## Lifetime of a small nucleus in the off-time

During the off-time of a pulse sequence no current passes through the external circuit, yet a small nucleus can still dissolve. Its curved surface raises the free energy of its atoms above that of atoms in large grains. Ions leave the nucleus through the solution, electrons leave it through the seed layer, and the two recombine at the large grains. For a hemisphere of initial radius $r_0$ the lifetime is

$$
t_0=\frac{r_0^3\,RT}{6\,D\,c\,s\,V_m^2}.
$$

Here $T$ is the absolute temperature, $R$ the gas constant, $D$ the diffusion coefficient of the dissolved metal ion, $c$ its concentration far from the nucleus, $s$ the surface energy of the metal in the solution, and $V_m$ the molar volume of the metal. Two derivations follow, one from the concentration field and one from an energy balance.

### System and conventions

A metal hemisphere of radius $r(t)$ sits on a flat, inert, conducting seed layer. The seed connects it to large grains of the same metal, whose curvature is taken as zero. The following premises hold for both derivations.

- **Shape.** The surface energy $s$ is isotropic. It is the reversible work per unit area of metal–solution interface at the potential of the off-time. The seed–metal and seed–solution interfaces have equal energies, so Young's equation gives a contact angle of 90°, and the hemisphere keeps its shape. The excess surface energy of the nucleus is then $2\pi r^2 s$.
- **Solution.** The metal is present as one ion species $\mathrm{M}^{z+}$ in a dilute, ideal solution at rest. A supporting electrolyte carries the ionic current with no appreciable electric field, so the metal ion moves by diffusion.
- **Surroundings.** Other grains are many radii away. The metal ion crosses neither the bare seed nor any other nearby surface, and no side reaction consumes electrons.
- **Time scales.** The concentration field is steady at each value of $r$, and charge transfer at the metal surface is fast enough to cost no driving force.

The large grains are at equilibrium with ions of concentration $c$, and this fixes the common electrode potential. A convenient length is

$$
\lambda=\frac{2sV_m}{RT}.
$$

The Gibbs–Thomson shift is called small when $\lambda/r\ll 1$.

### First derivation: the concentration field

**Step 1: free energy of an atom in the nucleus.** The nucleus contains $n=2\pi r^3/(3V_m)$ moles. Adding metal changes its surface energy by

$$
\frac{d(2\pi r^2 s)}{dn}=\frac{4\pi r s\,dr}{2\pi r^2\,dr/V_m}=\frac{2sV_m}{r}
$$

per mole. The chemical potential of the metal is therefore $\mu_M+2sV_m/r$ in the nucleus and $\mu_M$ in the large grains.

**Step 2: ion concentration at the surface.** The electrode reaction is $\mathrm{M}^{z+}+z\,e^-\rightleftharpoons \mathrm{M}$. Let $\tilde\mu_e$ be the electrochemical potential of the electrons, $\phi$ the potential of the solution, $F$ the Faraday constant and $c^\circ$ the standard concentration. Equilibrium at the large grains requires

$$
\mu^\circ+RT\ln\frac{c}{c^\circ}+zF\phi+z\tilde\mu_e=\mu_M .
$$

At the nucleus the ion concentration takes the value $c_s$:

$$
\mu^\circ+RT\ln\frac{c_s}{c^\circ}+zF\phi+z\tilde\mu_e=\mu_M+\frac{2sV_m}{r}.
$$

The electrical connection makes $\tilde\mu_e$ the same in both lines, and the absence of a field in the solution makes $\phi$ the same. Subtraction removes both, and with them the ion charge:

$$
c_s=c\,e^{\lambda/r}.
$$

This is the Gibbs–Thomson relation for a nucleus held at the potential of the large grains. Since $c_s>c$, ions diffuse away and the nucleus shrinks.

**Step 3: diffusion.** Let $\rho$ be the distance from the centre of the hemisphere's base. The inert seed lets no ions through, so the field in the half-space is radial and obeys

$$
\frac{1}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{dC}{d\rho}\right)=0,\qquad C(r)=c_s,\quad C(\infty)=c .
$$

Its solution is

$$
C(\rho)=c+(c_s-c)\frac{r}{\rho}.
$$

The molar outflow through a hemisphere of radius $\rho$ is

$$
w=-2\pi\rho^2D\frac{dC}{d\rho}=2\pi rD(c_s-c),
$$

which does not depend on $\rho$, as a steady field demands.

**Step 4: shrinkage.** The nucleus loses what flows out, so $dn/dt=-w$, or

$$
\frac{2\pi r^2}{V_m}\frac{dr}{dt}=-2\pi rD(c_s-c).
$$

With the result of step 2 this becomes

$$
\frac{dr}{dt}=-\frac{DcV_m}{r}\left(e^{\lambda/r}-1\right).
$$

For a small shift, $e^{\lambda/r}-1$ is replaced by $\lambda/r$:

$$
\frac{dr}{dt}=-\frac{DcV_m\lambda}{r^2}=-\frac{2DcsV_m^2}{RT\,r^2}.
$$

**Step 5: integration.** Separating the variables and integrating from $r_0$ at $t=0$ gives

$$
r^3=r_0^3-\frac{6DcsV_m^2}{RT}\,t .
$$

Setting $r=0$ yields the stated lifetime $t_0$.

### Second derivation: the energy balance

This route uses neither the surface concentration nor the Gibbs–Thomson relation. It equates the surface energy released by the shrinking nucleus to the free energy dissipated by diffusion.

**Step 1: energy released.** Metal is moved from the nucleus to the large grains. Its bulk free energy is the same at both places, and growth of a surface without curvature adds no surface energy per mole. The steady solution stores no additional ions. The free energy of the whole system therefore falls at the rate

$$
P=-\frac{d}{dt}\left(2\pi r^2s\right)=-4\pi rs\,\frac{dr}{dt}.
$$

**Step 2: flux from conservation of matter.** The molar outflow is set by the shrinkage,

$$
w=-\frac{2\pi r^2}{V_m}\frac{dr}{dt},
$$

and in a steady radial flow the flux density at distance $\rho$ is $J=w/(2\pi\rho^2)$.

**Step 3: energy dissipated.** In an ideal solution the chemical potential of the ions is $\mu=\mu^\circ+RT\ln(C/c^\circ)$. Fick's law can then be written as

$$
J=-D\frac{dC}{d\rho}=-\frac{DC}{RT}\frac{d\mu}{d\rho}.
$$

At constant temperature the free energy dissipated per unit volume and time is

$$
-J\frac{d\mu}{d\rho}=\frac{RT}{DC}J^2 .
$$

For a small shift the concentration in the denominator is replaced by $c$. Integration over the half-space outside the nucleus gives

$$
\Phi=\int_r^\infty\frac{RT}{Dc}\left(\frac{w}{2\pi\rho^2}\right)^2 2\pi\rho^2\,d\rho
=\frac{RT\,w^2}{2\pi Dc}\int_r^\infty\frac{d\rho}{\rho^2}
=\frac{RT\,w^2}{2\pi Dc\,r}.
$$

Half of this dissipation occurs between $\rho=r$ and $\rho=2r$, because the last integral taken over that shell is $1/(2r)$. Inserting $w$ from step 2 gives

$$
\Phi=\frac{2\pi RT\,r^3}{DcV_m^2}\left(\frac{dr}{dt}\right)^2 .
$$

**Step 4: balance.** No work enters from the external circuit, and no other process dissipates energy under the premises. Hence $P=\Phi$:

$$
-4\pi rs\,\frac{dr}{dt}=\frac{2\pi RT\,r^3}{DcV_m^2}\left(\frac{dr}{dt}\right)^2 .
$$

The root $dr/dt=0$ would leave the nucleus unchanged although its surface creates a driving force. The moving solution follows on division by $dr/dt$:

$$
\frac{dr}{dt}=-\frac{2DcsV_m^2}{RT\,r^2}.
$$

**Step 5: lifetime.** The time to shrink from $r_0$ to zero is

$$
t_0=\int_0^{r_0}\frac{RT\,r^2}{2DcsV_m^2}\,dr=\frac{r_0^3RT}{6DcsV_m^2},
$$

in agreement with the first derivation.

### What each route assumes

Both routes use the premises on shape, solution, surroundings and time scales listed above. They use them in different places.

| Premise | Concentration field | Energy balance |
|---|---|---|
| Fast charge transfer | Surface ions are in equilibrium with the nucleus | The electrode reaction dissipates no energy |
| Ideal solution | Logarithm of concentration in the equilibrium condition | Relation between $D$ and the friction on the ions |
| Steady field | Laplace's equation for $C$ | Outflow independent of $\rho$; constant ion content |
| Electrical connection | Equal electron energy in nucleus and large grains | Electron transfer without loss |
| Small shift | $e^{\lambda/r}-1$ replaced by $\lambda/r$ | $C$ replaced by $c$ in the dissipation |

The last replacement can be removed from the energy balance. Without it, the dissipation is

$$
\Phi=-w\int_r^\infty\frac{d\mu}{d\rho}\,d\rho=w\,RT\ln\frac{C(r)}{c}.
$$

The energy released can be written as $P=w\,(2sV_m/r)$. Equating the two gives $C(r)=c\,e^{\lambda/r}$. The energy balance thus yields the Gibbs–Thomson relation as a consequence, whereas the first derivation obtains it from equilibrium at the interface.

### The final stage of dissolution

As $r$ tends to zero, $\lambda/r$ grows without limit. The small-shift premise therefore cannot hold to the end, and its effect on the lifetime has to be found. Let $\varepsilon=\lambda/r_0$ and $u=r/r_0$. Integrating the rate that keeps the exponential gives the lifetime

$$
t_e=t_0\int_0^1 3u^2\,\frac{\varepsilon/u}{e^{\varepsilon/u}-1}\,du .
$$

For $x>0$, the inequality $e^x-1>x$ gives $x/(e^x-1)<1$. The identity

$$
\frac{x}{e^x-1}=\frac{x}{2}\coth\frac{x}{2}-\frac{x}{2}
$$

together with $y\coth y>1$ for $y>0$ gives $x/(e^x-1)>1-x/2$. Integrating both bounds with $x=\varepsilon/u$ leads to

$$
1-\frac{3\varepsilon}{4}<\frac{t_e}{t_0}<1 .
$$

A small shift at the initial radius is therefore sufficient for $t_0$ to approximate $t_e$. The late stage has a large shift but takes little time.

The ratio $t_e/t_0$ is plotted against $\varepsilon$ together with its two bounds; it depends on no other parameter. It tends to 1 as $\varepsilon$ becomes small, where it follows the lower bound closely. Towards $\varepsilon=1$ it falls well below 1, so the small-shift law then clearly overestimates the lifetime, while the lower bound drops faster still.

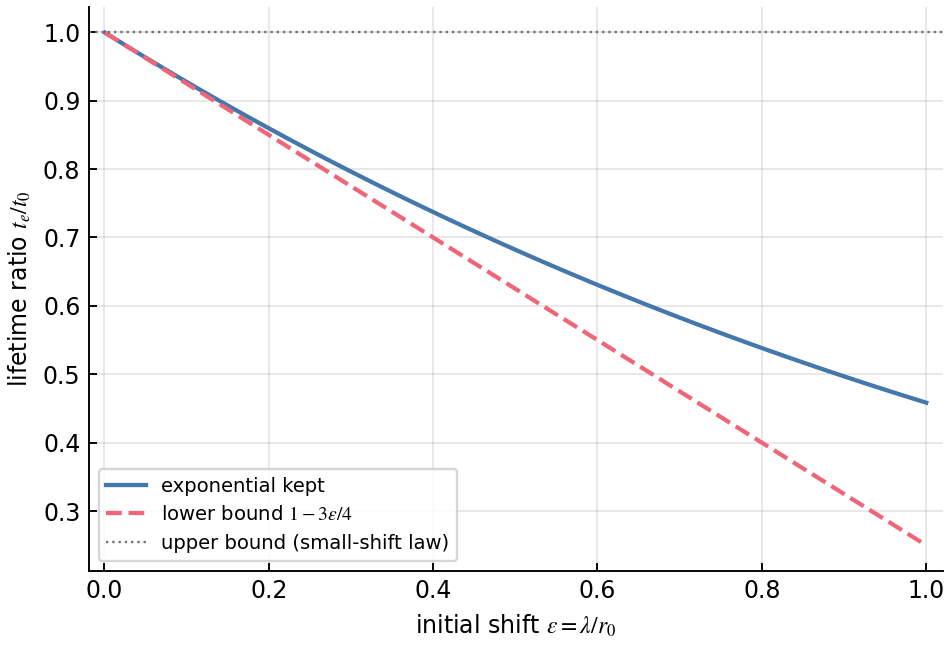

The steady-field premise can be examined in the same way. Diffusion over a distance $r$ takes a time of order $r^2/D$, while the radius changes on the scale $r/|dr/dt|$. Their ratio is

$$
\frac{r}{D}\left|\frac{dr}{dt}\right|=cV_m\left(e^{\lambda/r}-1\right).
$$

While $r\ge\lambda$ this ratio is at most $(e-1)cV_m$. Under the steady rate law, the remaining stretch from $r=\lambda$ to zero takes less than $\varepsilon^3t_0$.

### Bismuth nuclei in acidic nitrate

Consider bismuth nuclei of radius 100 nm on an inert conducting seed in an acidic nitrate solution at 298 K. The dissolved bismuth is modelled as one ion species of concentration 10 mol/m³. Its diffusion coefficient is assumed to be 10⁻⁹ m²/s, and the surface energy is assumed to be 0.5 J/m². The lifetimes below are results of this model.

The molar volume follows from the compiled low-temperature lattice constants $a=$ 4.533 Å and $c_h=$ 11.796 Å in the hexagonal setting (Cucka–Barrett; listed by Arnaud 2016). The hexagonal cell of the A7 structure has the volume $\sqrt3\,a^2c_h/2$ and contains six atoms. With the Avogadro constant $N_A$,

$$
V_m=\frac{N_A}{6}\,\frac{\sqrt3}{2}\,a^2c_h ,
$$

which equals 21.1 cm³/mol. The model uses this value unchanged at the bath temperature.

The length $\lambda$ is 8.50 nm, so $\varepsilon=$ 0.0850 at the initial radius. The lifetime formula gives $t_0=$ 0.186 s. Keeping the exponential gives $t_e=$ 0.175 s, and the ratio $t_e/t_0=$ 0.938 lies above its lower bound of 0.936. The largest value of the time-scale ratio for $r\ge\lambda$ is 3.62 × 10⁻⁴.

The cubic dependence on radius separates small nuclei from large ones:

| Initial radius (nm) | $\varepsilon$ | $t_0$ (s) | $t_e$ (s) |
|---:|---:|---:|---:|
| 50 | 0.170 | 0.0233 | 0.0205 |
| 100 | 0.0850 | 0.186 | 0.175 |
| 200 | 0.0425 | 1.49 | 1.44 |

For an off-time $t_{\mathrm{off}}$ the small-shift law removes every nucleus with an initial radius up to

$$
r_c=r_0\left(\frac{t_{\mathrm{off}}}{t_0}\right)^{1/3}.
$$

With an off-time of 10 ms this radius is 37.7 nm. Because $t_e<t_0$, these nuclei also vanish when the exponential is kept. A nucleus that starts at 100 nm survives this off-time, and the small-shift law leaves it with a radius of 98.2 nm.

### Problems

**1. Slow charge transfer.** Suppose the dissolution flux at the surface is $J=k(c_{eq}-c_i)$, where $c_{eq}=c(1+\lambda/r)$, $c_i$ is the actual ion concentration at the surface, and $k$ is a constant. Find the lifetime.

*Solution.* Diffusion gives $J=D(c_i-c)/r$. Eliminating $c_i$ gives

$$
J=\frac{c\lambda/r}{r/D+1/k}.
$$

With $dr/dt=-V_mJ$ the lifetime is

$$
t=\int_0^{r_0}\frac{r}{cV_m\lambda}\left(\frac{r}{D}+\frac1k\right)dr
=t_0\left(1+\frac{3D}{2kr_0}\right).
$$

The reaction and diffusion contributions are equal at $k=3D/(2r_0)$. For the model nucleus of radius 100 nm this is 1.50 cm/s.

**2. Non-ideal solution.** Near the concentration $c$, let the ion activity $a_i$ obey $d\ln a_i=\Gamma\,d\ln C$ with constant $\Gamma>0$. Let $D$ remain the coefficient in Fick's law. Show by both routes that the small-shift lifetime becomes $\Gamma t_0$.

*Solution.* In the first route, equilibrium gives $\Gamma RT(c_s-c)/c=2sV_m/r$ for a small shift. The excess concentration, and with it the rate, is divided by $\Gamma$. In the second route, $d\mu=\Gamma RT\,dC/C$, so the dissipation at a given flux is multiplied by $\Gamma$. The balance $P=\Phi$ again divides the rate by $\Gamma$. The lifetime is multiplied by $\Gamma$ in both cases.

**3. Surface energy from a threshold radius.** In a made-up test with the bath and the assumed $D$ above, nuclei of initial radius 60 nm take 50 ms to vanish. Find the surface energy implied by the small-shift formula, and decide whether keeping the exponential would raise or lower it.

*Solution.* Solving the lifetime formula for $s$ gives

$$
s=\frac{r_0^3RT}{6DcV_m^2t_0},
$$

or 0.402 J/m². When the exponential is kept, the observed time is $t_e$, which is shorter than $t_0$ evaluated at the same surface energy. Since $t_0$ is inversely proportional to $s$, the surface energy that matches the observation is lower than the small-shift estimate.